# Residual entropy of a four-coordinated network under the ice rules

## Statement

A crystal has $N$ vertices, each joined to the network by four bonds, so there are $2N$ bonds. Every bond has two states. Of the $2^4=16$ states of the four bonds around a vertex, 6 are allowed. If the conditions at different vertices are treated as independent, the number of allowed arrangements and the molar residual entropy are

$$W=2^{2N}\left(\frac{6}{16}\right)^N=\left(\frac32\right)^N,\qquad S_0=R\ln\frac32 .$$

This is Pauling's result. Its value is 3.37 J/(mol K), per mole of vertices. Two statements, proved below, give it a definite meaning.

* **A. Fixed network.** On every closed network $W=(3/2)^N Z$, where $Z$ is a sum of positive terms over the loops of the network and $Z\ge 2$. Pauling's value is therefore a lower bound, and it is the limit for large $N$ whenever $(\ln Z)/N\to 0$.
* **B. Random network.** If the bond ends are paired at random, the mean number of arrangements $\overline W$ satisfies $(\ln\overline W)/N\to\ln(3/2)$.

## Conventions

In the language of ice, a vertex is the oxygen atom of a water molecule and a bond is the line between two neighbouring oxygen atoms. One proton sits on each bond, nearer to one end or to the other. The ice rule demands that two protons be near each oxygen atom and two be far from it. The number of ways to choose the two near ones is $\binom42=6$.

The network is closed: every bond has two ends, both at vertices of the network. All allowed arrangements have the same energy and the same vibrational spectrum, and they are equally probable. The entropy of arrangement is then $k_\mathrm{B}\ln W$, and its molar value for a large crystal is

$$S_0=R\lim_{N\to\infty}\frac{\ln W}{N}.$$

Since the arrangements do not differ in energy or vibrations, they add nothing to the heat capacity. An entropy $S_\mathrm{cal}(T)$ obtained by integrating $C_p/T$ from $T=0$, with the transition entropies added, therefore lacks $S_0$:

$$S(T)=S_0+S_\mathrm{cal}(T).$$

With $G=H-TS$, the use of $S_\mathrm{cal}$ in place of $S$ makes the molar Gibbs energy too high by $TS_0$. At 100 K this is 337 J/mol for Pauling's value.

## Comparison with head-to-tail disorder in N₂O

Take as a model of solid N₂O a crystal in which each linear molecule NNO can point either way along its axis. The two directions have equal energy, and each molecule chooses independently of the others. Then

$$W=2^N,\qquad S_0=R\ln2,$$

which is 5.76 J/(mol K).

The N₂O model has one two-state variable per molecule and no rule that links molecules. The ice network has two such variables per molecule, worth $2R\ln2$, and the rule removes $R\ln(16/6)$ in Pauling's count:

$$2R\ln2-R\ln\frac{16}{6}=R\ln\frac32 .$$

The ice value is 0.585 times the N₂O value. The table adds two networks on which loops matter; both are treated under derivation A.

| Model | $W$ | $S_0$ | Value in J/(mol K) |
|---|---|---|---|
| N₂O, independent directions | $2^N$ | $R\ln2$ | 5.76 |
| Ice rules, Pauling | $(3/2)^N$ | $R\ln(3/2)$ | 3.37 |
| Ice rules, square lattice | $(4/3)^{3N/2}$ to leading exponential order | $\tfrac32R\ln(4/3)$ | 3.59 |
| Ice rules, ring with doubled bonds | $2^N+2$ | $R\ln2$ | 5.76 |

## Derivation A: expansion on a fixed network

**Step 1: write the rule as a polynomial.** At each bond end put $s=+1$ if the proton is near that end and $s=-1$ if it is far. The two ends of one bond carry opposite signs. For the four ends at a vertex define

$$A=\frac38\left[1-\frac13\sum_{i<j}s_is_j+s_1s_2s_3s_4\right].$$

This function equals 1 for an allowed vertex and 0 for a forbidden one. To see this, let $M=s_1+s_2+s_3+s_4$. Because $s_i^2=1$, the pair sum is $(M^2-4)/2$.

* For $M=0$, the pair sum is $-2$ and the fourfold product is $+1$. Hence $A=\frac38(1+\frac23+1)=1$.
* For $M=\pm2$, the pair sum is $0$ and the fourfold product is $-1$. Hence $A=0$.
* For $M=\pm4$, the pair sum is $6$ and the fourfold product is $+1$. Hence $A=\frac38(1-2+1)=0$.

**Step 2: write the count as an average.** Let $\langle\cdot\rangle$ be the average over all $2^{2N}$ states of the bonds, with equal weights. Since the product of all $A_v$ is 1 for an allowed arrangement and 0 otherwise,

$$W=2^{2N}\left\langle\prod_{v=1}^{N}A_v\right\rangle .$$

At a vertex to which no bond returns, the average of a single factor is $\langle A_v\rangle=6/16=3/8$. Pauling's count uses this value for every vertex and replaces the average of the product by the product of the averages, which gives $2^{2N}(3/8)^N=(3/2)^N$. The remaining steps find what this replacement leaves out.

**Step 3: multiply out.** Each vertex contributes $3/8$ times one of three kinds of term: no end selected, with coefficient $1$; two ends selected, with coefficient $-1/3$; or all four ends selected, with coefficient $1$. The average of a product of selected signs factorises over the bonds. A bond contributes

* $1$ if neither end is selected;
* $\langle s\rangle=0$ if one end is selected;
* $\langle s(-s)\rangle=-1$ if both ends are selected.

The surviving terms thus correspond to sets $G$ of whole bonds that have 0, 2 or 4 ends at every vertex. Such a set is empty or made of closed loops.

**Step 4: find the sign.** Let $n_2$ and $n_4$ be the numbers of vertices at which $G$ has two and four ends. The set has $2n_2+4n_4$ ends and so $n_2+2n_4$ bonds. Its weight is

$$\left(-\frac13\right)^{n_2}(-1)^{n_2+2n_4}=3^{-n_2}.$$

The minus signs cancel, and the count becomes

$$W=\left(\frac32\right)^N Z,\qquad Z=\sum_G3^{-n_2(G)} .$$

**Step 5: read off the result.** Every term of $Z$ is positive. The empty set contributes 1, and the set of all bonds, which has four ends at every vertex, contributes another 1. Therefore

$$W\ge2\left(\frac32\right)^N,\qquad \frac{\ln W}{N}=\ln\frac32+\frac{\ln Z}{N}.$$

If $(\ln Z)/N\to0$, the residual entropy is $S_0=R\ln(3/2)$. If it tends to a positive limit, $S_0$ is larger. No closed network under the ice rules lies below Pauling's value.

### How loops raise the value

Suppose the network contains $K$ loops that share no vertex, each passing through $m$ vertices. Any subset of them is a permitted set $G$, and each loop in the subset brings a factor $3^{-m}$. The sum over the subsets gives

$$Z\ge\left(1+3^{-m}\right)^K .$$

If $K$ grows in proportion to $N$ at fixed $m$, the loop term in the entropy does not vanish.

On a periodic square lattice with even sides, the vertices can be divided into $2\times2$ blocks. Each block supplies one loop with $m=4$, so $K=N/4$ and

$$S_0\ge R\left[\ln\frac32+\frac14\ln\left(1+3^{-4}\right)\right].$$

The right-hand side is 3.397 J/(mol K), against 3.371 J/(mol K) from Pauling's formula. Lieb's theorem for the periodic square lattice gives the full limit, $W^{1/N}\to(4/3)^{3/2}$ as both sides grow. Its value, 1.5396, exceeds $3/2$, and the entropy exceeds Pauling's by 6.4 percent.

### A network on which both sides can be summed

Place $N$ vertices on a ring and join each neighbouring pair by two bonds. Let $k_i$ be the number of protons displaced clockwise on the two bonds from vertex $i$ to vertex $i+1$. Vertex $i$ then has $k_{i-1}$ near protons on one side and $2-k_i$ on the other. The ice rule requires

$$k_{i-1}+2-k_i=2,$$

so all $k_i$ are equal. The common value 0 allows one arrangement, the value 1 allows $2^N$, and the value 2 allows one. Hence $W=2^N+2$.

The loop sum gives the same count. The number of selected ends at a vertex must be even, which leaves two classes of sets.

* One bond is selected from every pair. There are $2^N$ such sets, each with $n_2=N$, and they contribute $(2/3)^N$.
* Zero or two bonds are selected from every pair. A vertex carries the factor $1/3$ where the selections on its two sides differ, and the factor 1 where they agree. The sum around the ring is the trace of the $N$th power of a $2\times2$ matrix with diagonal entries 1 and off-diagonal entries $1/3$. Its eigenvalues are $4/3$ and $2/3$, so this class contributes $(4/3)^N+(2/3)^N$.

Together,

$$\left(\frac32\right)^N\left[\left(\frac43\right)^N+2\left(\frac23\right)^N\right]=2^N+2 .$$

The loops here raise $S_0$ from $R\ln(3/2)$ to $R\ln2$, the value of the N₂O model. The reason is visible in the count: when the common $k_i$ is 1, each pair of bonds keeps one free choice between two states, just as each N₂O molecule does.

## Derivation B: counting over random networks

This derivation uses neither the polynomial $A$ nor a product of vertex probabilities. It counts networks and arrangements together.

**Step 1: count the networks.** Give each of $N$ labelled vertices four labelled bond ends. A network is a pairing of the $4N$ ends into $2N$ bonds, and all pairings are equally likely. Two bonds may join the same two vertices, and a bond may return to its own vertex. The number of pairings is

$$P=\frac{(4N)!}{2^{2N}(2N)!},$$

because the order of the $2N$ pairs and the order within each pair do not matter.

**Step 2: mark the ends.** Mark each end "near" or "far" so that every vertex has two of each. This can be done in $6^N$ ways. Every such marking has $2N$ near ends and $2N$ far ends in the whole system.

**Step 3: match the marks.** A marking describes a proton arrangement on a network if each bond joins a near end to a far end. For a given marking, the near ends can be matched to the far ends in $(2N)!$ ways.

**Step 4: divide.** The number of combinations of a network with an allowed arrangement on it is $6^N(2N)!$. Division by the number of networks gives the mean number of arrangements per network:

$$\overline W=\frac{6^N(2N)!}{P}=\frac{6^N\,2^{2N}}{\binom{4N}{2N}} .$$

**Step 5: take the limit.** The $4N+1$ binomial coefficients $\binom{4N}{j}$ add up to $2^{4N}$, and the central one is the largest. It therefore lies between their mean and their sum:

$$\frac{2^{4N}}{4N+1}\le\binom{4N}{2N}\le2^{4N}.$$

Insertion into $\overline W$, with $6\cdot2^2/2^4=3/2$, gives

$$\left(\frac32\right)^N\le\overline W\le(4N+1)\left(\frac32\right)^N .$$

Since $\ln(4N+1)/N\to0$,

$$R\lim_{N\to\infty}\frac{\ln\overline W}{N}=R\ln\frac32 .$$

This is Pauling's entropy again. The formula for $\overline W$ gives the following approach to the limit $\ln(3/2)$, which is 0.4055.

| $N$ | $(\ln\overline W)/N$ |
|---|---|
| 10 | 0.6131 |
| 100 | 0.4377 |
| 1000 | 0.4098 |

### Check by listing all networks with two vertices

For $N=2$ there are eight bond ends and 105 pairings. They fall into three classes.

| Bonds between the two vertices | Pairings | $W$ of each |
|---|---|---|
| 4 | 24 | 6 |
| 2 | 72 | 8 |
| 0 | 9 | 16 |

In the first class, the state of one vertex fixes that of the other, which leaves 6 arrangements. In the second, each vertex has one bond that returns to it and supplies one near and one far end. The two connecting bonds must then be in opposite states, which allows 2 choices, and the two returning bonds have 2 states each. In the third, all four bonds return to their own vertices, and the rule holds for all $2^4$ states. The weighted mean is 8.229, equal to $6^2\,2^4/\binom84$.

## Joining the two derivations

Derivation B yields the logarithm of a mean, whereas the entropy of one network contains the logarithm of its own $W$. By Jensen's inequality, the mean of $\ln W$ cannot exceed $\ln\overline W$. Derivation A supplies the lower bound for every network, those with doubled or returning bonds included. Hence

$$\ln\frac32\le\frac{\overline{\ln W}}{N}\le\ln\frac32+\frac{\ln(4N+1)}{N}.$$

The mean entropy of the random networks therefore also tends to $R\ln(3/2)$.

The exact $(\ln\overline W)/N$ lies below the simple upper bound $\ln(3/2)+\ln(4N+1)/N$ throughout the plotted range, and both fall towards Pauling's $\ln(3/2)$ as the random networks grow. By the two inequalities above, the mean entropy per vertex in units of $k_\mathrm{B}$, $\overline{\ln W}/N$, lies between the horizontal line and the lower curve.

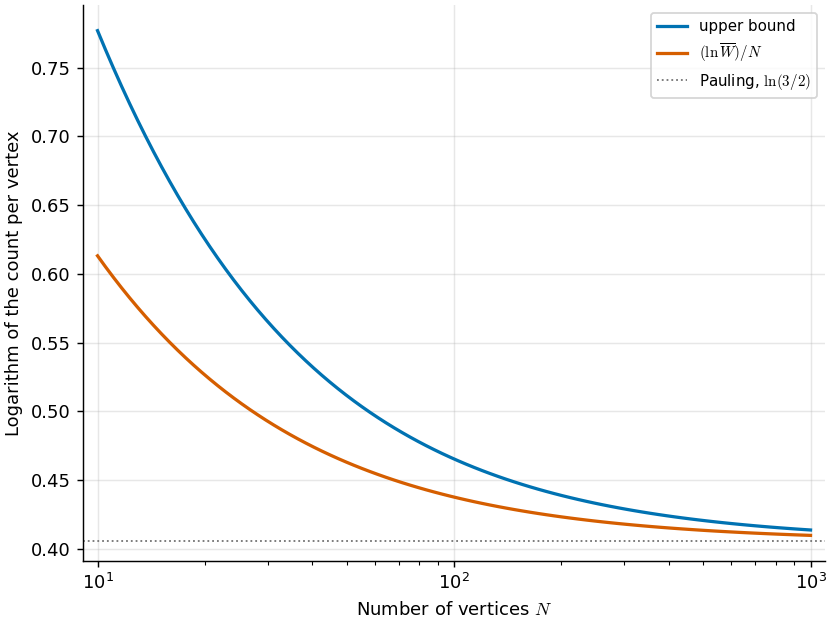

Markov's inequality extends this to individual networks. For any $\varepsilon>0$,

$$\mathrm{Prob}\left[\frac{\ln W}{N}\ge\ln\frac32+\varepsilon\right]\le(4N+1)\,e^{-\varepsilon N}\to0 .$$

A large network drawn at random thus has an entropy per mole as close to $R\ln(3/2)$ as desired, with probability tending to 1. The doubled ring and the square lattice show that a particular regular network can have a higher value.

## What each route assumes

**Both routes** assume four bonds at every vertex, two states per bond, strict obedience to the ice rule and a closed network. The step from $W$ to $S_0$ assumes that all allowed arrangements are equally probable. With unequal probabilities $p_i$, the entropy $-k_\mathrm{B}\sum_ip_i\ln p_i$ is smaller than $k_\mathrm{B}\ln W$, and the lower bound for $W$ no longer bounds the entropy.

**Route A** takes the network as given. The formula $W=(3/2)^NZ$ and the lower bound need no further premise. The equality $S_0=R\ln(3/2)$ needs one: the loop sum must satisfy $(\ln Z)/N\to0$. Pauling's count amounts to setting $Z=1$.

**Route B** does not assume that the vertex conditions are independent. It assumes instead that the network is drawn uniformly from all pairings of bond ends, and it evaluates $\ln\overline W$. The limit belongs to this ensemble and does not fix the entropy of a chosen lattice. The replacement of $\overline{\ln W}$ by $\ln\overline W$ is justified in the limit by the lower bound from route A.

**The N₂O comparison** assumes equal energies and independent directions. No rule connects the molecules, so the structure of the lattice does not enter the count, and $W=2^N$ holds without a loop correction.